# Clock-line response near a microwave electrode

## The question

I model the hyperfine qubit of a beryllium-9 ion as a $^2S_{1/2}$ ion with assumed nuclear spin $I=3/2$, an assumed zero-field splitting $\omega_0/2\pi$ of 1.25 GHz and an assumed $g_J$ of 2. The ion sits 40 µm from a long straight wire that carries a microwave current of amplitude 20 mA at 1.00 GHz. A weak static field defines the $z$ axis, and the microwave field at the ion lies along it.

**How does the $m_F=0\to0$ line respond, in sign and size, when I change one thing at a time:** the current, the distance, the drive frequency, the direction of the static field, the temperature of the surroundings, or the hyperfine splitting?

Premises: I count magnetic shifts alone, drop the nuclear moment, and measure each shift from the line in the static field. The static Zeeman splitting is large compared with the AC shifts, but small compared with $\omega_0$, the drive frequency $\omega$ and $|\omega_0-\omega|$.

## The result I reason from

With spins in units of $\hbar$, the Hamiltonian is

$$H=\hbar a\,\mathbf I\cdot\mathbf S+\hbar b\,S_n\cos\omega t,\qquad b=\frac{g_J\mu_B B_1}{\hbar},$$

where $n$ is the direction of the oscillating field and $B_1$ its amplitude. I call the upper and lower clock states $U$ and $L$, whatever the sign of $a$. For $b\ll|\omega_0-\omega|$, second-order perturbation theory gives state $k$ the shift

$$\delta E_k=\frac{\hbar^2b^2}{2}\sum_j|\langle j|S_n|k\rangle|^2\,\frac{E_k-E_j}{(E_k-E_j)^2-\hbar^2\omega^2}.$$

Couplings inside one hyperfine level drop out. For $n=z$ the diagonal element of $S_z$ vanishes at $m_F=0$. For transverse $n$ the states $m_F=\pm1$ couple with equal strength and lie at opposite linear Zeeman energies, so their terms cancel. What remains connects the two hyperfine levels. If $w_k$ is the sum of $|\langle j|S_n|k\rangle|^2$ over the other level, the line shifts by

$$\delta\omega=\frac{b^2}{2}(w_U+w_L)\frac{\omega_0}{\omega_0^2-\omega^2}.$$

I get the strengths from a double commutator. With $H_0=\hbar a\,\mathbf I\cdot\mathbf S$,

$$\langle k|[[S_n,H_0],S_n]|k\rangle=2\sum_j(E_j-E_k)|\langle j|S_n|k\rangle|^2,$$

$$[[S_n,H_0],S_n]=-\hbar a(\mathbf I\cdot\mathbf S-I_nS_n).$$

The first line equals $-2\hbar\omega_0w_U$ for $U$ and $+2\hbar\omega_0w_L$ for $L$. Subtracting the two cases,

$$2\omega_0(w_U+w_L)=a\left[\langle\mathbf I\cdot\mathbf S-I_nS_n\rangle_U-\langle\mathbf I\cdot\mathbf S-I_nS_n\rangle_L\right].$$

Both clock states have $\langle I_zS_z\rangle=-1/4$, because their two spin projections are $\pm1/2$ with opposite signs. The difference in $a\langle\mathbf I\cdot\mathbf S\rangle$ is $\omega_0$, and it is shared equally by the $x$ and $y$ terms. Hence $w_U+w_L=1/2$ for $n=z$, and $1/4$ for $n=x$ or $y$.

For the field along the axis this gives

$$\boxed{\delta\omega=\frac{b^2\,\omega_0}{4(\omega_0^2-\omega^2)}}$$

**Starting point.** In the quasi-static field of the wire, $B_1=\mu_0 i/(2\pi d)$ for current amplitude $i$ and distance $d$. This is 0.100 mT, and the line moves up by 4.35 kHz.

## Change 1: more current

*Reasoning.* The field is proportional to the current and the shift to the square of the field. The drive stays below $\omega_0$, so the shift stays positive. Half as much current again must multiply it by $(3/2)^2=9/4$.

*Calculation.* At 30 mA I get 9.79 kHz, which is 2.25 times the starting value. The perturbation parameter $b/(\omega_0-\omega)$ is then 0.0168.

## Change 2: the ion farther from the wire

*Reasoning.* The field falls as $1/d$, so the shift falls as $1/d^2$. Its sign cannot change, because distance enters through $b^2$ alone. Going from 40 to 60 µm multiplies it by $(2/3)^2=4/9$.

*Calculation.* The shift becomes 1.93 kHz. Relative to the starting point, the line moves down by 2.42 kHz, although the remaining AC shift is still upward.

## Change 3: the drive moved across the resonance

I raise the drive from 1.00 to 1.50 GHz at constant current. The distance from resonance is the same on both sides.

*Reasoning.* I factor the denominator as $(\omega_0-\omega)(\omega_0+\omega)$. The first factor reverses sign and keeps its magnitude, so the shift turns negative. The second factor grows, so the new shift is smaller in magnitude than the old one. A calculation that kept the near-resonant term alone would miss this asymmetry.

*Calculation.* The shift is −3.56 kHz, and its magnitude is 0.818 of the starting value. The line therefore moves by −7.91 kHz in total when I switch sides.

The distance of the drive from resonance, $|\omega_0-\omega|/2\pi$, is varied here on both sides of the 1.25 GHz line, with the current held at 20 mA and the ion at 40 µm; the curves give the magnitude of the shift. At every distance shown, the upward shift from a drive below $\omega_0$ is larger than the downward shift from a drive above it. The near-resonant term alone runs between the two and gives the same magnitude for both sides.

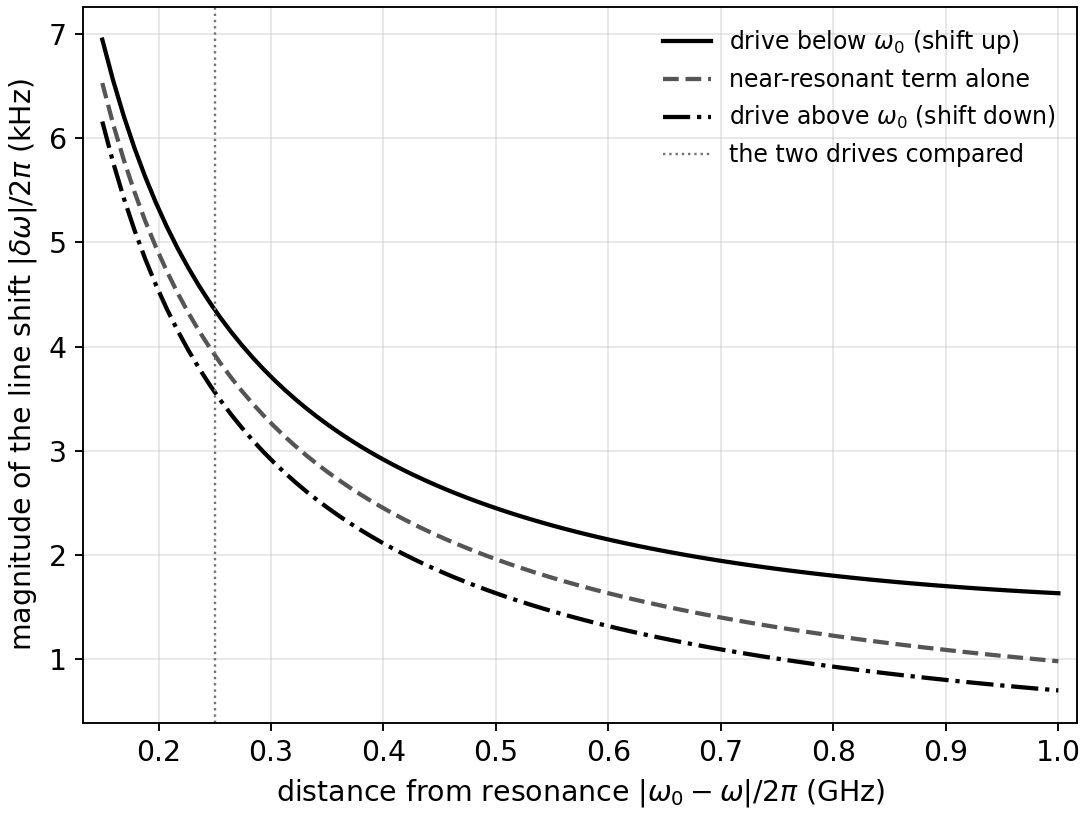

## Change 4: the drive slowed down

Now I lower the frequency far below $\omega_0$, again at constant current.

*Reasoning.* The denominator grows towards $\omega_0^2$, so the shift stays positive and shrinks. In the slow limit the ion follows the instantaneous field $B$. The Breit–Rabi frequency for $m_F=0\to0$ is

$$\omega_0\sqrt{1+\left(\frac{g_J\mu_BB}{\hbar\omega_0}\right)^2}.$$

Its quadratic term, averaged over a cycle with $\langle B^2\rangle=B_1^2/2$, is

$$\delta\omega=\frac{(g_J\mu_B/\hbar)^2\langle B^2\rangle}{2\omega_0}=\frac{b^2}{4\omega_0}.$$

The boxed result has the same limit. The reduction factor from the starting point is $1-\omega^2/\omega_0^2$, taken at the original drive frequency.

*Calculation.* The slow-drive shift is 1.57 kHz, or 0.360 of the starting value.

## Change 5: the static field turned

I turn the static field until it is perpendicular to the microwave field. The wire, the current and $B_1$ stay as they were.

*Reasoning.* A first guess might be zero, since the oscillating field has lost its component along the axis. But a transverse field still connects each clock state to $m_F=\pm1$ in the other hyperfine level. The transverse strength is half the longitudinal one, and the frequency denominator is unchanged. The shift must halve and stay positive.

At an angle $\theta$ between the fields, the longitudinal and transverse parts add without a cross term, because $S_z$ preserves $m_F$ while $S_x$ changes it:

$$\delta\omega(\theta)=\delta\omega(0)\left(\cos^2\theta+\tfrac12\sin^2\theta\right)=\delta\omega(0)\,\frac{1+\cos^2\theta}{2}.$$

*Calculation.* The perpendicular arrangement gives 2.18 kHz.

## Change 6: warmer surroundings

I switch the microwave current off and put the ion in isotropic thermal radiation. Then I warm the surroundings from 300 to 400 K.

*Reasoning.* For $k_BT\gg\hbar\omega_0$ the relevant thermal frequencies lie above the hyperfine resonance, so the shift has the sign found in Change 3: negative. The mean-square magnetic field grows as $T^4$, while the factor $1/\omega^2$ contributes $T^{-2}$. The magnitude therefore grows as $T^2$, here by $(4/3)^2=16/9$.

*Calculation.* Each field component carries one third of $\langle B^2\rangle$. The relative strengths $1+1/2+1/2$ add to 2. Replacing $B_1^2$ by twice the mean square of a component, I find

$$\frac{\delta\omega}{\omega_0}=-\frac13\left(\frac{g_J\mu_B}{\hbar}\right)^2\int_0^\infty\frac{\mu_0u(\omega)}{\omega^2}\,d\omega,$$

$$u(\omega)=\frac{\hbar\omega^3}{\pi^2c^3\left(e^{\hbar\omega/k_BT}-1\right)}.$$

This is the leading term for small $q=\hbar\omega_0/k_BT$. With $x=\hbar\omega/k_BT$, the full principal-value integrand contains

$$\frac{x^3}{x^2-q^2}=x+\frac{q^2x}{x^2-q^2}.$$

After division by $e^x-1$, the second term integrates to order $q^2\ln(1/q)$ and vanishes in the limit. At 300 K, $q$ is 2.00 × 10⁻⁴.

The remaining integral is $\int_0^\infty x\,dx/(e^x-1)=\pi^2/6$. With $g_J=2$, so that $g_J\mu_B/\hbar=e/m_e$,

$$\boxed{\frac{\delta\omega}{\omega_0}=-\frac{2\pi\alpha}{9}\left(\frac{k_BT}{m_ec^2}\right)^2}$$

The fractional shift goes from −1.30 × 10⁻¹⁷ to −2.32 × 10⁻¹⁷. For the model ion, the corresponding frequency shifts are −1.63 × 10⁻⁸ Hz and −2.90 × 10⁻⁸ Hz.

## Change 7: a larger hyperfine splitting

Finally I replace the ion by a model ion with an assumed splitting of 2.5 GHz, twice the original. I ask about the microwave shift and the thermal shift separately.

*Reasoning.* At the original drive frequency, the larger splitting puts the resonance farther away. The microwave shift stays positive and shrinks. In thermal radiation, the frequency shift is proportional to $\omega_0$, so it doubles, while the fractional shift stays put. The same change of ion thus has opposite effects on the magnitudes of the two frequency shifts.

*Calculation.* The microwave shift falls to 0.933 kHz, which is 0.214 of the starting value. The thermal shift at 300 K becomes −3.26 × 10⁻⁸ Hz.

## Answers side by side

The microwave cases, each with one change from the starting point:

| Change | Shift (kHz) | Ratio to start |
|---|---:|---:|
| None | 4.35 | 1 |
| Current to 30 mA | 9.79 | 2.25 |
| Distance to 60 µm | 1.93 | 0.444 |
| Drive to 1.50 GHz | −3.56 | −0.818 |
| Drive frequency towards zero | 1.57 | 0.360 |
| Static field perpendicular | 2.18 | 0.500 |
| Splitting to 2.5 GHz | 0.933 | 0.214 |

Current, distance and field direction change the size of the shift and leave its sign alone. The sign is set by the side of $\omega_0$ on which the drive lies, which also makes the thermal shift negative.